# Closed hydration isotherm of an acceptor-doped oxide

Acceptors in an oxide can be compensated by oxygen vacancies or by protons. Water vapour converts the first kind of compensation into the second. The derivation below gives the proton density as a closed function of acceptor density, temperature and water pressure, and then applies it to yttrium-doped barium zirconate, BaZrO$_3$.

## 1. Defects, notation and premises

Square brackets denote number densities. Charges are counted relative to the perfect crystal. Three defects enter:

- **The acceptor**, with effective charge $-1$ and density $A$. In the zirconate it is Y$^{3+}$ on a Zr$^{4+}$ site.
- **The oxygen vacancy** $V_O$, with effective charge $+2$. An O$^{2-}$ ion is missing.
- **The hydroxide ion on an oxygen site**, written OH, with effective charge $+1$. It is an O$^{2-}$ ion with a proton attached, so $[OH]$ is also the proton density.

The abbreviations are

$$h=[OH],\qquad v=[V_O],\qquad N_O=\text{density of oxygen sites}.$$

The premises are:

1. The acceptors are immobile, all ionised, and fixed in number.
2. Vacancies and hydroxide ions are the only positive defects. Electrons and holes are left out of the charge balance.
3. All oxygen sites are equivalent. Regular oxide ions, vacancies and hydroxide ions are distributed over them at random, without interaction or binding to acceptors.
4. The crystal is in equilibrium with water vapour, an ideal gas held at partial pressure $p$.
5. The density of regular oxide ions is replaced by $N_O$. Section 6 removes this premise and bounds its effect.
6. The lattice is rigid, so $A$ and $N_O$ do not change with temperature or hydration.

Pressure enters through the ratio $P=p/p^\circ$, where $p^\circ$ is the standard pressure. The hydration constant $K$ is then dimensionless.

## 2. The equilibrium condition

A water molecule enters the crystal by filling a vacancy with its oxygen. One of its protons stays on that oxygen, and the other moves to a regular oxide ion:

$$\mathrm{H_2O(gas)}+V_O+O_O\;\rightleftharpoons\;2\,OH .$$

Here $O_O$ is a regular oxide ion. The reaction conserves sites, since a vacancy and an oxide ion become two hydroxide ions. It also conserves charge, since $+2$ on the left becomes $2\times(+1)$ on the right.

Let a crystal contain $n_O$ regular oxide ions, $n_V$ vacancies and $n_H$ hydroxide ions on $M=n_O+n_V+n_H$ sites. The number of arrangements is

$$W=\frac{M!}{n_O!\,n_V!\,n_H!}.$$

One reaction step lowers $n_O$ and $n_V$ by 1 and raises $n_H$ by 2. The factorials give

$$\frac{W_{\text{after}}}{W_{\text{before}}}=\frac{n_O\,n_V}{(n_H+1)(n_H+2)}\;\longrightarrow\;\frac{n_O\,n_V}{n_H^2},$$

where the arrow denotes the limit of a large crystal at fixed composition.

Let $f_O$, $f_V$ and $f_H$ be the free energies of the three site occupants without the entropy of arrangement. By premise 3 they do not depend on composition. The internal free energy of the proton, including its possible bond directions, belongs to $f_H$. The ideal vapour has chemical potential $\mu^\circ+k_BT\ln P$. The Gibbs energy change of one step, for crystal and vapour together, is therefore

$$\Delta G=2f_H-f_V-f_O-\mu^\circ-k_BT\ln P+k_BT\ln\frac{n_H^2}{n_O\,n_V}.$$

Equilibrium requires $\Delta G=0$. Define

$$K=\exp\!\left(-\frac{2f_H-f_V-f_O-\mu^\circ}{k_BT}\right).$$

Setting $\Delta G$ to zero, and dividing each particle number by the crystal volume, yields the law of mass action:

$$\frac{h^2}{v\,[O_O]}=KP. \tag{1}$$

As hydration proceeds, $n_H$ rises while $n_O$ and $n_V$ fall, so $\Delta G$ rises steadily. It passes from negative to positive at the solution of (1), which is thus the minimum of the Gibbs energy.

With premise 5, $[O_O]$ becomes $N_O$:

$$\frac{h^2}{v\,N_O}=KP. \tag{2}$$

## 3. Neutrality and the closed solution

The positive charge density $h+2v$ must balance the acceptor charge density $A$:

$$A=h+2v,\qquad\text{so}\qquad v=\frac{A-h}{2}. \tag{3}$$

Since $v$ cannot be negative, $h$ lies between 0 and $A$. The dry crystal has $h=0$ and $v=A/2$. The fully hydrated crystal has $h=A$ and $v=0$.

Collect the constants of (2) into one density,

$$k=K\,N_O\,P. \tag{4}$$

Equation (2) then reads $h^2=kv$. Inserting $v$ from (3) gives

$$h^2=\frac{k(A-h)}{2},$$

and collecting terms gives

$$h^2+\frac{k}{2}h-\frac{kA}{2}=0. \tag{5}$$

The quadratic formula yields

$$h=-\frac{k}{4}\pm\sqrt{\left(\frac{k}{4}\right)^2+\frac{kA}{2}}.$$

The product of the two roots is $-kA/2$, which is negative, so exactly one root is positive. It carries the plus sign. Taking $k/4$ out of the square root and writing $\lambda=A/k$ gives the hydration isotherm:

$$\boxed{\,h=\frac{k}{4}\left[\sqrt{1+8\lambda}-1\right],\qquad \lambda=\frac{A}{k},\qquad k=K\,N_O\,P\,} \tag{6}$$

The left side of (5) equals $-kA/2<0$ at $h=0$ and $A^2>0$ at $h=A$. The positive root therefore lies between 0 and $A$, and the vacancy density from (3) is positive.

An equivalent form follows on multiplying numerator and denominator by $\sqrt{1+8\lambda}+1$:

$$h=A\,\frac{2}{1+\sqrt{1+8\lambda}}. \tag{7}$$

This form avoids subtracting two nearly equal numbers when $k\gg A$.

## 4. Reading the isotherm

Define the degree of hydration $\theta=h/A$. Equation (7) shows that $\theta$ depends on the single ratio $k/A$.

**Weak hydration, $k\ll A$.** The square root in (6) approaches $\sqrt{8\lambda}$ and dominates the 1. Hence

$$h\to\sqrt{\frac{kA}{2}}.$$

Vacancies carry nearly all the compensation, $v\to A/2$, and the proton density grows as the square root of the water pressure.

**Strong hydration, $k\gg A$.** Expanding the square root to second order in $\lambda$ gives

$$\sqrt{1+8\lambda}=1+4\lambda-8\lambda^2+\dots$$

so that

$$h\to A(1-2\lambda),\qquad v\to\lambda A=\frac{A^2}{k}.$$

The proton density saturates at the acceptor density. The remaining vacancy density falls as $1/p$.

**Pressure for a chosen hydration.** Solving (5) for $k$ and inserting $h=\theta A$ gives

$$k=\frac{2\theta^2}{1-\theta}\,A,
\qquad
p=p^\circ\,\frac{2\theta^2}{1-\theta}\,\frac{A}{K N_O}. \tag{8}$$

At $\theta=1/2$ this reduces to $k=A$. Half of the acceptor charge is therefore balanced by protons at

$$p_{1/2}=p^\circ\frac{A}{K N_O}. \tag{9}$$

A higher acceptor density needs a proportionally higher water pressure to reach the same degree of hydration.

## 5. Sensitivity to pressure and temperature

Taking the logarithm of $h^2/v=k$, with $v$ from (3), and differentiating at fixed $A$ gives

$$\left(\frac{2}{h}+\frac{1}{A-h}\right)dh=d\ln k .$$

Since $dh=h\,d\ln h$, the logarithmic slope is

$$s=\frac{d\ln h}{d\ln k}=\frac{1-\theta}{2-\theta}. \tag{10}$$

At fixed temperature $k$ is proportional to $p$, so $s$ is also the slope of $\ln h$ against $\ln p$. It falls from $1/2$ in the dry limit to 0 at full hydration.

For the temperature dependence, write the hydration constant with a molar standard enthalpy $\Delta H$ and entropy $\Delta S$, both taken as independent of temperature:

$$K=\exp\!\left(\frac{\Delta S}{R}-\frac{\Delta H}{RT}\right). \tag{11}$$

Then $d\ln K/dT=\Delta H/(RT^2)$. At fixed pressure, premise 6 makes $k$ proportional to $K$, and the chain rule gives

$$\left(\frac{\partial\ln h}{\partial T}\right)_p=\frac{\Delta H}{RT^2}\,\frac{1-\theta}{2-\theta}. \tag{12}$$

For exothermic hydration, $\Delta H<0$, heating at fixed water pressure lowers the proton density. By neutrality it raises the vacancy density by half that amount.

## 6. Effect of the constant oxygen-site density

Now drop premise 5 and count the regular oxide ions:

$$[O_O]=N_O-h-v=N_O-\frac{A+h}{2}.$$

With $A<N_O$, equation (1) and neutrality give

$$\frac{h^2}{v}=k\,x_O,\qquad v=\frac{A-h}{2},\qquad x_O=1-\frac{h+v}{N_O}. \tag{13}$$

Because $0<h<A$, the fraction $x_O$ lies between $1-A/N_O$ and 1. The left side of (13) increases with $h$. The proton density with full site counting, called $h_{\text{full}}$, is therefore smaller than the $h$ of (6).

A lower bound follows from the slope (10), which is below $1/2$ for every positive $k$. Reducing $k$ by a factor $r<1$ thus reduces $h$ by a factor no smaller than $\sqrt r$. Taking the lowest possible value, $r=1-A/N_O$, gives

$$h\sqrt{1-\frac{A}{N_O}}<h_{\text{full}}<h. \tag{14}$$

The full problem also has a closed solution. With $\kappa=KP=k/N_O$, multiplying out (13) gives

$$(4-\kappa)h^2+2\kappa N_O h-2\kappa A\left(N_O-\frac{A}{2}\right)=0.$$

The left side is negative at $h=0$ and equals four times $A^2$ at $h=A$, which is positive, so one root lies between these values. Written with the square root in the denominator, it is

$$h_{\text{full}}=\frac{2\kappa A\left(N_O-\frac{A}{2}\right)}{\kappa N_O+\sqrt{\kappa^2(N_O-A)^2+8\kappa A\left(N_O-\frac{A}{2}\right)}}. \tag{15}$$

This expression also covers $\kappa=4$, where the quadratic term vanishes.

## 7. Numerical illustration: Y-doped BaZrO$_3$ at 800 K

Consider a crystal in which a fraction 0.1 of the zirconium sites carries yttrium. The water pressure is 2 kPa and the standard pressure is 100 kPa. The model uses an assumed hydration enthalpy of −80 kJ/mol and an assumed hydration entropy of −90 J/(mol K). The resulting hydration figures belong to this model.

**Site densities.** The compiled lattice constant of cubic BaZrO$_3$ is 4.191 Å (Evaestov 2010). The model keeps this value for the doped crystal at the stated temperature. One cubic cell holds one formula unit with three oxygen sites, so

- $N_O=3/a^3$ = 4.08 × 10²² cm$^{-3}$
- $A$ = 1.36 × 10²¹ cm$^{-3}$

The degree of hydration depends on the ratio $A/N_O$, from which the lattice constant cancels.

**Hydration constant.** Equation (11) gives $K$ = 3.33. Equation (4) then gives $k$ = 2.71 × 10²¹ cm$^{-3}$, and the controlling ratio is $k/A$ = 2.00.

**Defect densities.** Equations (6) and (3) give

| Quantity | Value |
|---|---|
| Proton density $h$ | 8.39 × 10²⁰ cm$^{-3}$ |
| Vacancy density $v$ | 2.60 × 10²⁰ cm$^{-3}$ |
| Degree of hydration $\theta$ | 0.618 |
| Slope $s$ of $\ln h$ against $\ln p$ | 0.277 |

As a check on (2), the ratio $h^2/(vN_O)$ from the table is 0.0666, and the product $KP$ is 0.0666.

**Pressure scale.** Equation (9) places half hydration at 1.00 kPa. The chosen water pressure is higher, so protons balance more than half of the acceptor charge. Reaching a degree of hydration of 0.9 requires 16.2 kPa by (8).

The shift of the half-hydration pressure (9) with temperature is illustrated by plotting $\theta$ from (6) against water pressure at 700 K, 800 K and 900 K, with the yttrium fraction held at 0.1. Heating moves the isotherm to higher pressure without changing its shape on the logarithmic axis, so the crossing with the line $\theta=1/2$ moves to the right.

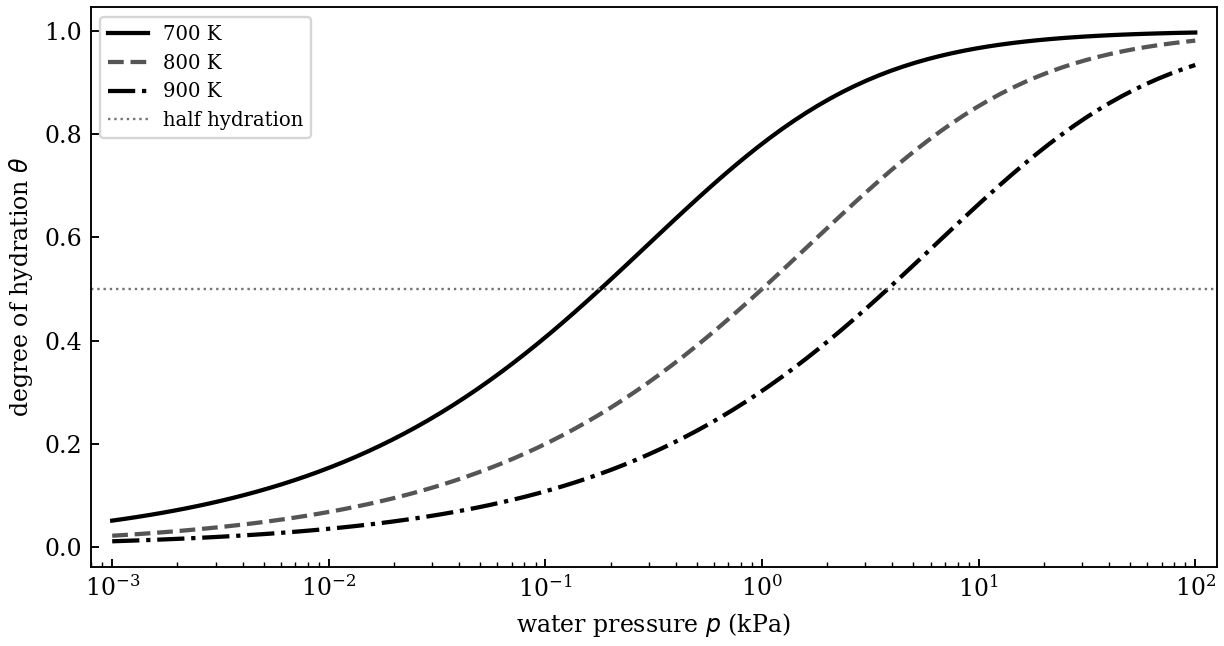

**Site counting.** Equation (15) gives a degree of hydration of 0.613. The constant-site isotherm thus overestimates the proton density by 0.76 percent in this model. The bound (14) requires the full result to lie between 0.6074 and 0.6178, which it does.